\section{The extraction problem}

A beam of spinless electrons, meaning particles of the electron's mass and charge that obey the Klein--Gordon equation, arrives from $z\to-\infty$ at a step in potential energy of the Sauter form
\begin{equation}
V(z)=\frac{V_0}{2}\left(1+\tanh\frac{z}{a}\right).
\label{eq:step}
\end{equation}
The height $V_0>0$ and the width $a>0$ are unknown. The task is to extract both from the reflection coefficient $R$, the ratio of reflected to incident current, and to attach uncertainties to them.

We take the step to be electrostatic and fixed, with no vector potential. The particles arrive at normal incidence and do not interact with one another. Their energy $E$ includes the rest energy $M=mc^2=0.5110$~MeV, so $E>M$, and the time dependence is $e^{-iEt/\hbar}$. Energies and lengths are linked by $\hbar c=0.1973$~MeV\,pm.

The following readings were made for this exercise and rounded to four decimals. Each is assigned an independent error of standard deviation $\sigma=0.0001$.

\begin{center}
\begin{tabular}{cccl}
\hline
Reading $i$ & $E_i$ (MeV) & $R_i$ & Use \\
\hline
1 & 0.70 & 1.0065 & extraction \\
2 & 1.35 & 1.0045 & extraction \\
3 & 1.00 & 1.0134 & held back as a check \\
\hline
\end{tabular}
\end{center}

All three readings exceed one, so we work with the gain $G=R-1$.

\section{What a reflection above one implies}

The stationary Klein--Gordon equation is
\begin{equation}
\hbar^2c^2\,\psi''+\left[(E-V)^2-M^2\right]\psi=0 .
\label{eq:kg}
\end{equation}
Far from the step the potential is constant, and we normalise the solution so that
\begin{equation}
\psi\to c_{\mathrm{in}}e^{ikz}+c_{\mathrm{ref}}e^{-ikz}\quad(z\to-\infty),
\qquad
\psi\to e^{iqz}\quad(z\to+\infty),
\label{eq:asym}
\end{equation}
with $\hbar ck=\sqrt{E^2-M^2}$ and $(\hbar cq)^2=(E-V_0)^2-M^2$. The coefficients of Eq.~\eqref{eq:kg} are real, so the current, proportional to $\mathrm{Im}(\psi^*\psi')$, is independent of $z$. For real $q$, equating its values on the two sides gives
\begin{equation}
R=\left|\frac{c_{\mathrm{ref}}}{c_{\mathrm{in}}}\right|^2
=1-\frac{q}{k\,|c_{\mathrm{in}}|^2}.
\label{eq:flux}
\end{equation}

The sign of $q$ is set by a boundary condition: the transmitted wave moves away from the step. Its group velocity is $\hbar^{-1}dE/dq=\hbar c^2q/(E-V_0)$, so $q$ must have the sign of $E-V_0$. Three ranges follow.

\begin{itemize}
\item For $E>V_0+M$, $q$ is positive and $R<1$.
\item For $|E-V_0|<M$, the wave decays beyond the step and carries no current, so $R=1$.
\item For $M<E<V_0-M$, called the Klein zone, $q$ is negative and $R>1$.
\end{itemize}

The charge density is proportional to $(E-V)|\psi|^2$. In the Klein zone the transmitted wave therefore carries away charge of the opposite sign, and the reflected current exceeds the incident one by the same amount. The readings place all three energies in this zone, which gives a first bound without any fit: $V_0>E_2+M=1.86$~MeV.

\section{The forward model}

To obtain $R$ as a function of $a$ and $V_0$, use the fraction of the step already climbed, $\xi=V/V_0$, as the coordinate. Equation~\eqref{eq:step} gives $d\xi/dz=2\xi(1-\xi)/a$. Define the dimensionless quantities
\begin{equation}
\mu=\frac{ka}{2},\qquad \nu=\frac{qa}{2},\qquad
\lambda=\frac{V_0a}{\hbar c},\qquad s=\sqrt{1-\lambda^2},
\end{equation}
where $s$ is imaginary for $\lambda>1$. The bracket in Eq.~\eqref{eq:kg} equals $(\hbar c)^2[k^2(1-\xi)+q^2\xi]-V_0^2\xi(1-\xi)$, so the equation becomes
\begin{equation}
\left[\xi(1-\xi)\frac{d}{d\xi}\right]^2\psi
+\left[\mu^2(1-\xi)+\nu^2\xi-\frac{\lambda^2}{4}\xi(1-\xi)\right]\psi=0 .
\end{equation}
On the far left $\xi\simeq e^{2z/a}$, so $\xi^{\pm i\mu}\simeq e^{\pm ikz}$. On the far right $1-\xi\simeq e^{-2z/a}$, so $(1-\xi)^{-i\nu}\simeq e^{iqz}$. Factoring out these waves with $\psi=\xi^{i\mu}(1-\xi)^{-i\nu}f(\xi)$ leaves the hypergeometric equation
\begin{equation}
\xi(1-\xi)\frac{d^2f}{d\xi^2}+\left[1+2i\mu-(A+B+1)\xi\right]\frac{df}{d\xi}-ABf=0,
\end{equation}
with $A,B=\tfrac12+i(\mu-\nu)\pm\tfrac{s}{2}$. The condition on the right in Eq.~\eqref{eq:asym} requires $f\to1$ at $\xi=1$, which selects $f={}_2F_1(A,B;1-2i\nu;1-\xi)$.

Gauss's connection formula, applicable because $2i\mu$ is not an integer, splits this function near $\xi=0$ into a constant and a multiple of $\xi^{-2i\mu}$. Their coefficients are the incident and reflected amplitudes:
\begin{equation}
c_{\mathrm{in}}=\frac{\Gamma(1-2i\nu)\,\Gamma(-2i\mu)}
{\Gamma\!\left(\tfrac12-i(\mu+\nu)+\tfrac s2\right)\Gamma\!\left(\tfrac12-i(\mu+\nu)-\tfrac s2\right)},
\qquad
c_{\mathrm{ref}}=\frac{\Gamma(1-2i\nu)\,\Gamma(2i\mu)}{\Gamma(A)\,\Gamma(B)} .
\end{equation}
The two numerators have equal moduli. For the denominators, Euler's formula $\Gamma(\tfrac12+\zeta)\Gamma(\tfrac12-\zeta)=\pi/\cos\pi\zeta$ gives, for real $x$ and for real or imaginary $s$,
\begin{equation}
\left|\Gamma\!\left(\tfrac12+ix+\tfrac s2\right)\Gamma\!\left(\tfrac12+ix-\tfrac s2\right)\right|^2
=\frac{2\pi^2}{\cosh 2\pi x+\cos\pi s}.
\end{equation}
Inserting the amplitudes in Eq.~\eqref{eq:flux} yields the reflection coefficient for real $q$ and any width:
\begin{equation}
R=\frac{\cosh[\pi a(k-q)]+\cos\pi s}{\cosh[\pi a(k+q)]+\cos\pi s}.
\label{eq:R}
\end{equation}

\subsection{Sharp and wide steps}

As $a\to0$, $\cos\pi s=-1+O(a^4)$, while each hyperbolic cosine departs from one at order $a^2$. For $k+q\neq0$ this leaves
\begin{equation}
R\to\left(\frac{k-q}{k+q}\right)^2,
\label{eq:sharp}
\end{equation}
which is also the result of matching $\psi$ and $\psi'$ at an abrupt step.

For the Klein zone with $\lambda>1$, introduce the positive quantities
\begin{equation}
K=\sqrt{E^2-M^2},\qquad P=\sqrt{(V_0-E)^2-M^2},
\end{equation}
\begin{equation}
X=\frac{\pi aK}{\hbar c},\qquad Y=\frac{\pi aP}{\hbar c},\qquad W=\pi\sqrt{\lambda^2-1}.
\end{equation}
Then $\pi aq=-Y$ and $\cos\pi s=\cosh W$. Subtracting one from Eq.~\eqref{eq:R} gives the model to be fitted:
\begin{equation}
G=\frac{2\sinh X\,\sinh Y}{N},\qquad N=\cosh(X-Y)+\cosh W .
\label{eq:G}
\end{equation}

Now let $a$ grow at fixed $E$ and $V_0$. Because $K+P<V_0$, the term $\cosh W$ dominates $N$, and $G\simeq e^{X+Y-W}$. The difference $\pi\lambda-W=\pi^2/(\pi\lambda+W)$ tends to zero, so
\begin{equation}
G\simeq\exp\left(-\frac{\pi aD}{\hbar c}\right),\qquad
D=V_0-K-P=g(E)+g(V_0-E),
\label{eq:wide}
\end{equation}
where $g(x)=x-\sqrt{x^2-M^2}$ is positive and decreasing for $x>M$. The gain of a wide step thus falls exponentially with its width.

\section{Starting values}

We seek the solution among wide steps, with $X$, $Y$ and $W$ well above one, and begin with Eq.~\eqref{eq:wide}. There $\ln G$ is proportional to $a$, so the width cancels from a ratio of logarithms:
\begin{equation}
\frac{D_2}{D_1}=\frac{\ln G_2}{\ln G_1}=1.073,
\label{eq:ratio}
\end{equation}
where an index $i$ means evaluation at $E_i$. This is one equation for $V_0$. To count its roots, use $g'(x)=-g(x)/\sqrt{x^2-M^2}$, which gives
\begin{equation}
\frac{\partial\ln D_i}{\partial V_0}
=-\frac{1}{P_i}\left[1+\frac{g(E_i)}{g(V_0-E_i)}\right]^{-1}.
\label{eq:mono}
\end{equation}
Since $E_2>E_1$, both $P_i$ and the bracket are smaller for reading 2. The ratio $D_2/D_1$ therefore falls strictly as $V_0$ rises, and Eq.~\eqref{eq:ratio} has at most one root.

A root search above the bound $E_2+M$ gives $V_0=1.9975$~MeV. Reading 1 then fixes the width, $a=-\hbar c\ln G_1/(\pi D_1)=0.9690$~pm.

\section{Sensitivities and refinement}

Both the refinement and the error budget use the derivatives of $L=\ln G$. From Eq.~\eqref{eq:G},
\begin{equation}
L_X=\coth X-\frac{\sinh(X-Y)}{N},\quad
L_Y=\coth Y+\frac{\sinh(X-Y)}{N},\quad
L_W=-\frac{\sinh W}{N},
\end{equation}
where a letter subscript denotes a partial derivative. Both $X$ and $Y$ are proportional to $a$, and $W$ depends on the product $aV_0$, with $dW/d\ln\lambda=(W^2+\pi^2)/W$. The chain rule gives the sensitivities to width, height and beam energy:
\begin{equation}
\alpha=\frac{\partial L}{\partial\ln a}=XL_X+YL_Y+\frac{W^2+\pi^2}{W}L_W,
\end{equation}
\begin{equation}
\beta=\frac{\partial L}{\partial\ln V_0}=\frac{V_0(V_0-E)}{P^2}\,YL_Y+\frac{W^2+\pi^2}{W}L_W,
\end{equation}
\begin{equation}
\gamma=\frac{\partial L}{\partial E}=\frac{E}{K^2}\,XL_X-\frac{V_0-E}{P^2}\,YL_Y .
\end{equation}

Let $r_i$ be the logarithm of the gain read minus that of the model's gain. To first order, the parameter changes that remove these residuals satisfy $\alpha_i\,\delta\ln a+\beta_i\,\delta\ln V_0=r_i$ for $i=1,2$. With $\Delta=\alpha_1\beta_2-\alpha_2\beta_1$, the solution is
\begin{equation}
\delta\ln a=\frac{\beta_2r_1-\beta_1r_2}{\Delta},\qquad
\delta\ln V_0=\frac{\alpha_1r_2-\alpha_2r_1}{\Delta}.
\label{eq:newton}
\end{equation}
Applying these corrections repeatedly is Newton's method.

\begin{center}
\begin{tabular}{ccc}
\hline
Iteration & $V_0$ (MeV) & $a$ (pm) \\
\hline
start & 1.9975 & 0.9690 \\
1 & 1.9989 & 0.9997 \\
2 & 1.9988 & 0.9993 \\
3 & 1.9988 & 0.9993 \\
\hline
\end{tabular}
\end{center}

The third iteration changes neither parameter by more than one part in $10^5$. At the solution $\lambda=10.1$, and the smallest of $X$, $Y$ and $W$ for the two readings is 6.36, consistent with the premise of a wide step. An abrupt step of the same height would give $R_1=5.46$ by Eq.~\eqref{eq:sharp}. The sensitivities at the solution are as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
Reading $i$ & $\alpha_i$ & $\beta_i$ & $\gamma_i$ (1/MeV) \\
\hline
1 & $-5.35$ & $2.63$ & $5.97$ \\
2 & $-5.72$ & $19.6$ & $-8.63$ \\
\hline
\end{tabular}
\end{center}

They give $\Delta=-90.0$, so the linearised problem has a unique solution.

\section{How errors in the data carry through}

\subsection{Random errors in the reflection}

An error $\delta R_i$ acts as a residual $r_i=\delta R_i/G_i$ in Eq.~\eqref{eq:newton}. The relevant uncertainties are thus those relative to the gain, $\eta_i=\sigma/G_i$, namely $\eta_1=1.5$\,\% and $\eta_2=2.2$\,\%. Square and multiply the two expressions in Eq.~\eqref{eq:newton} and average. Independence removes the terms in $r_1r_2$, leaving the variances and covariance of $\ln a$ and $\ln V_0$ to first order in the errors:
\begin{equation}
C_{aa}=\frac{\beta_2^2\eta_1^2+\beta_1^2\eta_2^2}{\Delta^2},\qquad
C_{VV}=\frac{\alpha_2^2\eta_1^2+\alpha_1^2\eta_2^2}{\Delta^2},
\end{equation}
\begin{equation}
C_{aV}=-\frac{\alpha_2\beta_2\eta_1^2+\alpha_1\beta_1\eta_2^2}{\Delta^2}.
\end{equation}
With the standard uncertainties $V_0\sqrt{C_{VV}}$ and $a\sqrt{C_{aa}}$, the extracted parameters are
\begin{equation}
V_0=(1.9988\pm0.0033)\ \mathrm{MeV},\qquad
a=(0.9993\pm0.0034)\ \mathrm{pm}.
\end{equation}
The relative uncertainties, 0.16\,\% and 0.34\,\%, are smaller than that of either gain. The starting width was low by 3.0\,\%, more than five standard uncertainties, so data of this quality require the refinement with Eq.~\eqref{eq:G}.

The wide-step form shows how the choice of energies sets these errors. Equation~\eqref{eq:wide} gives
\begin{equation}
\alpha\simeq\ln G,\qquad
\beta\simeq\pi\lambda\,\frac{g(V_0-E)}{P},\qquad
\Delta\simeq\alpha_1\alpha_2\,\frac{\partial\ln(D_2/D_1)}{\partial\ln V_0}.
\end{equation}
At fixed height, a relative error in the gain is divided by $|\ln G|$ on its way to the width. The sensitivity to the height grows with $E$, which accounts for $\beta_2>\beta_1$. By Eq.~\eqref{eq:mono}, $\Delta$ is nonzero for distinct energies and vanishes as they merge, so the uncertainties diverge when the two readings are taken at the same energy.

The parameter errors are correlated, with coefficient $C_{aV}/\sqrt{C_{aa}C_{VV}}=0.74$, and this enters any quantity derived from both. The steepest slope of the step, $V_0/(2a)=1.000$~MeV/pm, has the relative uncertainty
\begin{equation}
\sqrt{C_{aa}+C_{VV}-2C_{aV}}=0.25\,\% .
\end{equation}
Dropping the covariance would overstate it as 0.38\,\%.

\subsection{An offset in the energy scale}

Suppose that both true beam energies exceed their nominal values by the same small amount $\epsilon$. The readings then carry residuals $r_i=\gamma_i\epsilon$, and Eq.~\eqref{eq:newton} shifts the extracted parameters by
\begin{equation}
\delta\ln a=\frac{\beta_2\gamma_1-\beta_1\gamma_2}{\Delta}\,\epsilon,\qquad
\delta\ln V_0=\frac{\alpha_1\gamma_2-\alpha_2\gamma_1}{\Delta}\,\epsilon .
\end{equation}
For $\epsilon=1$~keV, the width shifts by $-0.0016$~pm and the height by $-1.8$~keV. To keep the shift in height below its random uncertainty, the energy scale must be calibrated to better than 1.8~keV.

\section{Checking the extracted model}

Two parameters fitted to two readings leave no residual, so the test of the model falls to reading 3. Taking the energies as correct, Eq.~\eqref{eq:G} predicts $R_3=1.01336$. With $\alpha_3=-4.63$ and $\beta_3=5.05$, the standard uncertainty of this prediction is
\begin{equation}
\sigma_{\mathrm p}=G_3\sqrt{\alpha_3^2C_{aa}+2\alpha_3\beta_3C_{aV}+\beta_3^2C_{VV}}=0.00015.
\end{equation}
Reading 3 did not enter the fit, so its error is independent of that of the prediction, and their difference has the standard uncertainty $\sqrt{\sigma^2+\sigma_{\mathrm p}^2}=0.00018$. The reading 1.0134 differs from the prediction by 0.20 times this amount, so the model passes the check.

The readings were generated from Eq.~\eqref{eq:G} with the assumed values $V_0=2$~MeV and $a=1$~pm. Each extracted parameter lies within one standard uncertainty of its generating value.

The gain $G=R-1$ is plotted against the beam energy across the Klein zone for the generating values $V_0=2$~MeV and $a=1$~pm, together with the three readings. The full model, Eq.~\eqref{eq:G}, peaks at $E=V_0/2$, where reading 3 lies, and falls to zero at both edges of the zone. The wide-step form, Eq.~\eqref{eq:wide}, has nearly the same shape but passes below all three readings, which is why the starting width came out too small.

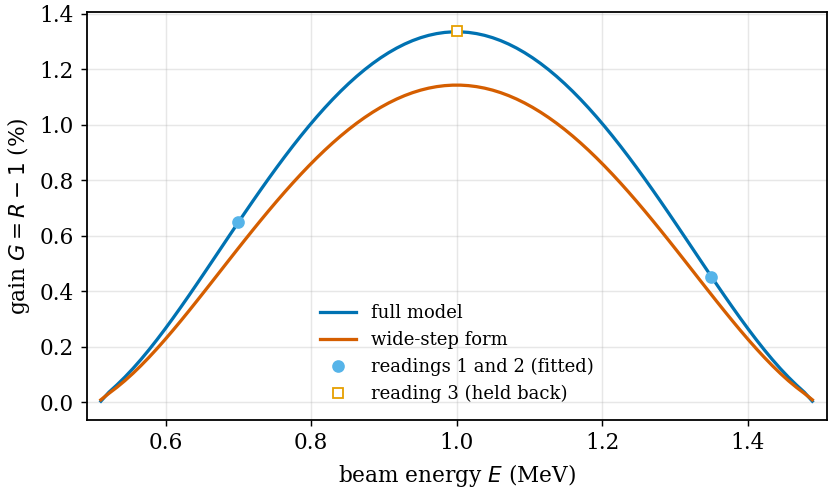

